A die rests on a liquid film that wets a square pad of the same size. Surface tension pulls the die towards the centre of the pad, and on a tilted stage gravity pulls it down the slope. For a small tilt $\alpha$ the two pulls balance at the offset

$$x_{\rm lin}=\frac{\rho g t L h\,\alpha}{2\gamma}.$$

This page derives the law from a model with one coordinate, solves that model at finite tilt, and then lets the liquid carry the weight of the die.

## Model and conventions

The die is a rigid square plate of side $L$, thickness $t$ and density $\rho$. The film has thickness $h$ and surface tension $\gamma$, and $g$ is the gravitational acceleration. The angle $\alpha$ is measured from the horizontal and in radians. The offset $x$ is measured along the stage, from the centred position, and is positive down the slope. The premises are:

1. The film wets the whole pad and the whole underside of the die. Its contact lines stay pinned at the edges of both squares.
2. A frictionless guide keeps the die parallel to the stage, unrotated and at the gap $h$. The die slides freely along the stage.
3. Each of the four side faces of the film is planar.
4. The weight of the liquid is left out.
5. The stage tilts about an axis parallel to one pair of die edges, with $0\le\alpha\le\pi/2$.

Premise 3 reduces the shape of the film to the single coordinate $x$. The film is then a sheared block of volume $L^2h$ at every offset, so the liquid volume is conserved.

## Energy of the shifted film

The wetted areas on pad and die are fixed by the pinning. The surface energy therefore changes through the side faces alone.

Consider first the two faces whose contact lines run across the slope. Each is a rectangle with one side $L$ and the other side $\sqrt{h^2+x^2}$. The two remaining faces are parallelograms with base $L$ and height $h$, so their area stays $Lh$. The surface energy is

$$U_\gamma(x)=2\gamma L\sqrt{h^2+x^2}+2\gamma Lh.$$

The die has the weight $W=\rho g t L^2$. Moving it down the slope by $x$ lowers its centre of mass by $x\sin\alpha$. The guide pushes at right angles to the motion and does no work. Up to a constant, the total energy is

$$U(x)=2\gamma L\sqrt{h^2+x^2}-\rho g t L^2\,x\sin\alpha .$$

## Solution in closed form

At rest $U'(x)=0$, which gives

$$\frac{2\gamma L\,x}{\sqrt{h^2+x^2}}=\rho g t L^2\sin\alpha .$$

The left side is the restoring force. It grows with $x$ and stays below $2\gamma L$. Define the ratio of the weight to this limit,

$$B=\frac{W}{2\gamma L}=\frac{\rho g t L}{2\gamma}.$$

The balance becomes $x/\sqrt{h^2+x^2}=B\sin\alpha$. Squaring it, solving for $x^2$ and taking the non-negative root gives

$$\boxed{x=h\,\frac{B\sin\alpha}{\sqrt{1-B^2\sin^2\alpha}}}\qquad (B\sin\alpha<1).$$

The second derivative

$$U''(x)=\frac{2\gamma L h^2}{(h^2+x^2)^{3/2}}$$

is positive for every $x$. The rest position is therefore a minimum, and there is no other one. If $B\sin\alpha\ge 1$, the restoring force cannot reach the pull of gravity and the model has no rest position.

## Comparison with the small-tilt law

At the centre the stiffness of the film is

$$k=U''(0)=\frac{2\gamma L}{h}.$$

To first order in $\alpha$ the pull of gravity is $W\alpha$, and the offset is

$$x_{\rm lin}=\frac{W\alpha}{k}=hB\alpha=\frac{\rho g t L h\,\alpha}{2\gamma}.$$

This is the law stated at the top. The factor 2 counts the two faces that lengthen. The weight grows as $L^2$ and the stiffness as $L$, so the offset grows as $L$.

The next term follows from $\sin\alpha=\alpha-\alpha^3/6+\dots$ and $(1-s^2)^{-1/2}=1+s^2/2+\dots$ with $s=B\sin\alpha$:

$$x=hB\alpha\left[1+\left(\frac{B^2}{2}-\frac16\right)\alpha^2+\dots\right].$$

Two effects compete in the bracket. The slanting faces lose stiffness, which increases the offset. The pull of gravity grows more slowly than $\alpha$, which reduces it. At this order the second effect wins if $B^2<1/3$.

## Numbers for a model die

Take a model compound-semiconductor die on a model aqueous film:

| Quantity | Value | Status |
|---|---|---|
| side $L$ | 1 mm | given |
| thickness $t$ | 0.2 mm | given |
| film thickness $h$ | 0.02 mm | given |
| gravitational acceleration $g$ | 9.81 m/s² | given |
| density $\rho$ | 5000 kg/m³ | assumed |
| surface tension $\gamma$ | 0.07 N/m | assumed |

The results below belong to this model, since they rest on the assumed density and surface tension.

The weight is $W=$ 9.81 × 10⁻⁶ N, and the limit of the restoring force is $2\gamma L=$ 1.40 × 10⁻⁴ N. Their ratio is $B=$ 0.0701. Since $B<1$, the model has a rest position at every tilt up to a vertical stage. The stiffness at the centre is $k=$ 7 N/m.

At a tilt of 0.01 rad the small-tilt law gives an offset of 14.0 nm. The table compares it with the closed form at three tilts.

| $\alpha$ (rad) | $x_{\rm lin}$ (nm) | $x$ (nm) | $1-x/x_{\rm lin}$ |
|---|---|---|---|
| 0.01 | 14.014 | 14.014 | 1.64 × 10⁻⁵ |
| 0.1 | 140.14 | 139.91 | 0.00164 |
| 0.5 | 700.71 | 672.26 | 0.0406 |

The law overestimates the offset in all three rows. This agrees with the sign of the cubic term, because here $B^2<1/3$.

The ratio $x/x_{\rm lin}$ falls steadily with the tilt for the two smaller dies, whereas for the two larger ones it first rises above 1 and then turns down. The curves show the closed form divided by the small-tilt law for four sides $L$, with $t=$ 0.2 mm, $h=$ 0.02 mm, $\rho=$ 5000 kg/m³ and $\gamma=$ 0.07 N/m held fixed. A larger side means a larger $B$, so the loss of stiffness weighs more against the slower growth of the pull of gravity.

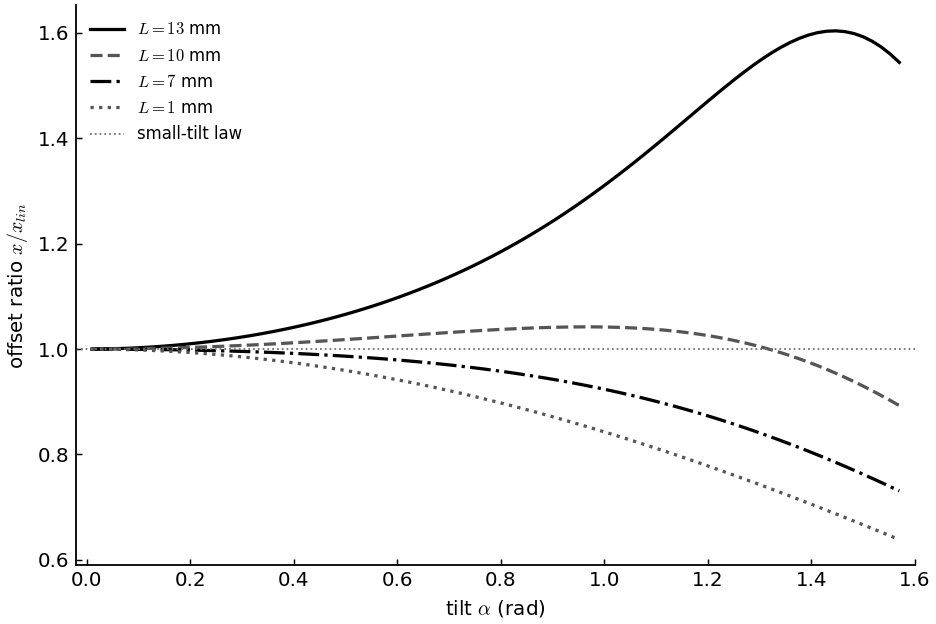

## Letting the liquid carry the die

So far the guide has fixed the gap. Now let it supply a torque but no force, so that the liquid carries the die. The die still stays parallel to the stage and unrotated, and $h$ now denotes the gap at which it floats. The liquid needs an excess pressure $p$ over the surrounding gas, and its side faces bulge outwards. Replace premise 3 by this one: each face is a circular cylinder along its full side $L$, with radius $r=\gamma/p$ and an arc shorter than a half circle. The joining of the faces at the corners is left out.

**In-plane force.** In a section along the slope, the chord of a face has length $d=\sqrt{h^2+x^2}$. It leans from the stage normal by an angle $\varphi$ with $\sin\varphi=x/d$. At the die edge, the tangent of the arc makes an angle $\beta$ with the chord, where

$$\sin\beta=\frac{d}{2r}.$$

The bulge turns the tangent one way on the front face and the other way on the back face. The restoring forces of the two faces add to

$$F=\gamma L\left[\sin(\varphi+\beta)+\sin(\varphi-\beta)\right]=2\gamma L\,\frac{x}{d}\cos\beta .$$

The other two faces pull at right angles to their contact lines, which run along the slope. They add nothing to $F$. The pressure acts normal to the underside of the die and adds nothing either.

**Normal force.** Reversing the tilt reverses $x$ but leaves $p$ and $h$ unchanged. For a smooth solution, $p$ and $h$ therefore have no term linear in $\alpha$, and their values at zero tilt suffice. There the pressure carries the weight and the downward pull at four edges:

$$pL^2=\rho g t L^2+4\gamma L\cos\beta .$$

With $\sin\beta=ph/(2\gamma)$ and $\varepsilon=h/L$ this becomes

$$\sin\beta=\varepsilon\,(B+2\cos\beta).$$

Moving the cosine to the left and combining it with the sine gives, for a film with $\varepsilon B<1$, the solution

$$\beta=\arctan(2\varepsilon)+\arcsin\frac{\varepsilon B}{\sqrt{1+4\varepsilon^2}} .$$

**Offset.** The stiffness is now $2\gamma L\cos\beta/h$, so to first order in the tilt

$$x_{\rm float}=\frac{\rho g t L h\,\alpha}{2\gamma\cos\beta}.$$

For a thin film $\beta=(2+B)\varepsilon+\dots$, and the factor is $1/\cos\beta=1+(2+B)^2\varepsilon^2/2+\dots$. It tends to 1 as $h/L\to0$ at fixed $B$. The law at the top is thus the thin-film limit for the floating die.

For the model die $\beta=$ 0.0414 rad. The bulge raises the offset by the fraction 8.57 × 10⁻⁴, to 14.026 nm at a tilt of 0.01 rad.

## Tilt in any direction

Return to planar faces and a fixed gap, and let the die shift by $x$ and $y$ along its two edge directions. The face spanned by the vectors $(0,L,0)$ and $(x,y,h)$ has the area $L\sqrt{h^2+x^2}$, which does not contain $y$. The same holds with $x$ and $y$ exchanged, so

$$U_\gamma(x,y)=2\gamma L\left(\sqrt{h^2+x^2}+\sqrt{h^2+y^2}\right).$$

The two directions decouple. If the slope runs at an angle $\theta$ to the $x$ edge, the small-tilt offsets are $hB\alpha\cos\theta$ and $hB\alpha\sin\theta$. To this order the die moves straight down the slope by $hB\alpha$, whatever the value of $\theta$.

## Problems

All three use planar faces and a fixed gap.

**1. Tilt budget.** Which tilt gives the model die an offset of 50 nm?

*Solution.* The force balance gives $\sin\alpha=x/(B\sqrt{h^2+x^2})$, hence $\alpha=$ 0.0357 rad.

**2. Oblong die.** The die and its pad have length $a$ along the slope and width $b$ across it. Find the small-tilt offset.

*Solution.* The weight is $\rho g t ab$. The two faces that lengthen have width $b$, so the stiffness is $2\gamma b/h$. The width cancels:

$$x=\frac{\rho g t a h\,\alpha}{2\gamma}.$$

**3. Weight of the liquid.** Include a liquid of density $\rho_l$ in the energy.

*Solution.* A layer of liquid at height $z$ above the stage shifts by $xz/h$. The mean shift is $x/2$, so the energy gains the term $-\rho_l g h L^2(x/2)\sin\alpha$. This replaces $\rho t$ by $\rho t+\rho_l h/2$. With an assumed liquid density of 1000 kg/m³, the small-tilt offset of the model die grows by the factor 1.010.